# Why the hot block settles below its set temperature

Energy balance for the hot end of a simulated heat-flow experiment. The source is a block of 1000 classical atoms with a Langevin thermostat: each atom feels friction and random kicks, here with a damping rate of 1 per ps. A sample carries heat from it to a colder block, the sink. I plotted the mean power entering the source against its mean temperature, first without the sample, then with it.

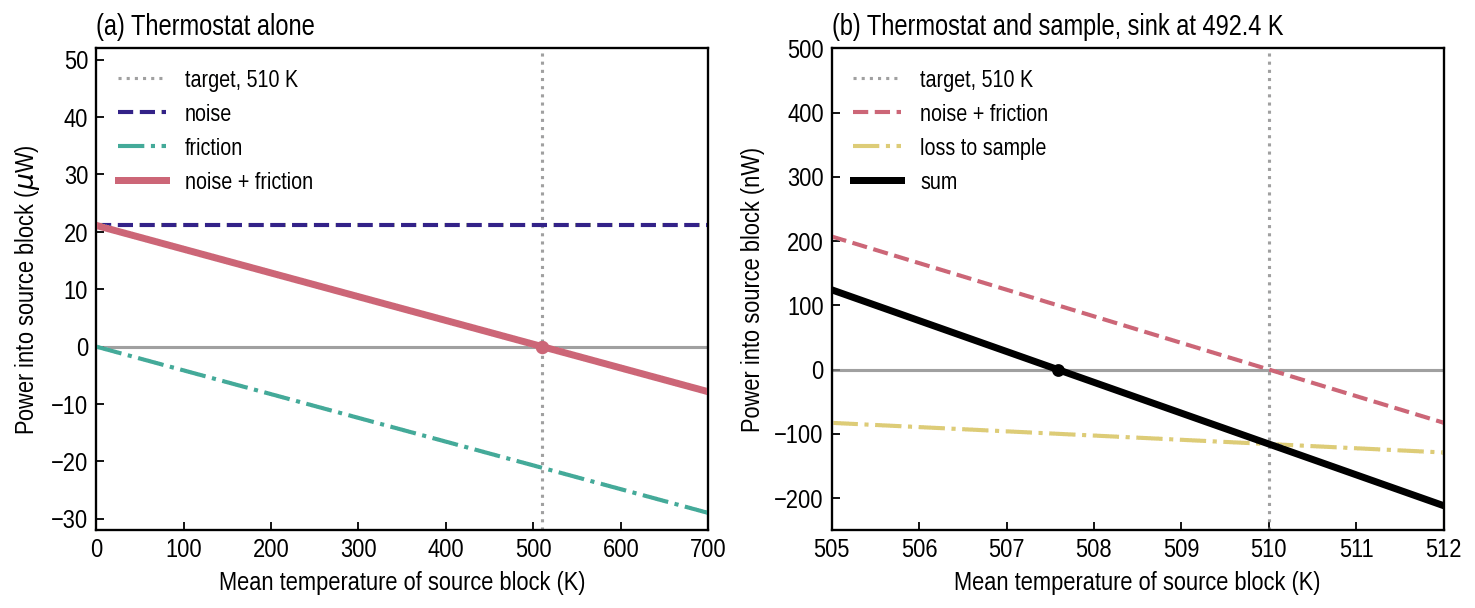

The black dot in (b) is where the source stops warming or cooling, and it isn't on the dotted line. The thermostat is working as designed, so what holds the block there?

Panel (a) first. The kicks deliver the same power however hot the block is: the dark blue line is flat. Friction takes out power in proportion to the kinetic energy, hence to the temperature. The set temperature enters only through the height of the blue line. At 510 K the two cancel, and the thermostat delivers nothing on average.

But the sample draws heat all the time. My explanation: the block has to run cool, because only then does friction take out less than the kicks put in, and that surplus feeds the sample.

Quick sum to test it. Directly above the black dot, the salmon line in (b) shows the thermostat delivering about 100 nW, or 0.1 µW. The kicks in (a) bring in about 21 µW. Friction must therefore fall short of the kicks by the fraction

$$\frac{0.1}{21}\approx 0.5\,\%.$$

Since friction is proportional to temperature, the block must be colder than its target by the same fraction:

$$\frac{0.1}{21}\times 510\ \text{K}\approx 2.4\ \text{K}.$$

Measured along the axis of (b), the gap between dot and dotted line agrees. So the offset is the condition for delivering any heat at all. With no sample attached, it vanishes.

Why does the block stay there? Left of the dot the black line is positive and the block warms; right of it the line is negative and the block cools. Either way it is pushed back. The slopes say who does the pushing:

- Thermostat: the salmon line in (b) falls by about 290 nW over the 7 K shown, or 41 nW/K. All of this comes from friction, since the kicks don't respond to temperature.
- Sample: the yellow line falls by about 46 nW over the same range, or 7 nW/K. A hotter source loses more heat to a sink held at fixed temperature.

Friction thus supplies about six-sevenths of the restoring effect. The kicks decide where the balance can lie, but do nothing to hold the block there.

The sink should show the mirror image. It has to get rid of the same 100 nW, so friction must win there, and the sink must run warm. Its target was 490 K; the title of (b) gives its actual mean. Same offset, opposite sign.

That matters for anyone extracting a thermal conductance. The targets differ by 20 K, but the blocks differ by only

$$20-2\times2.4=15.2\ \text{K}.$$

Dividing 100 nW by the two differences gives 5.0 and 6.6 nW/K. The second describes what lies between the block averages; the first also counts the two thermostats as resistances in series. (The 100 nW is an operating point I chose, not a computed property of a particular material.)

Note for the real run: use the measured block temperatures, and average them for long enough. With 1000 atoms near 500 K, the instantaneous temperature scatters by about 13 K, five times the offset. The dot is a balance of means, and no single snapshot will reveal it.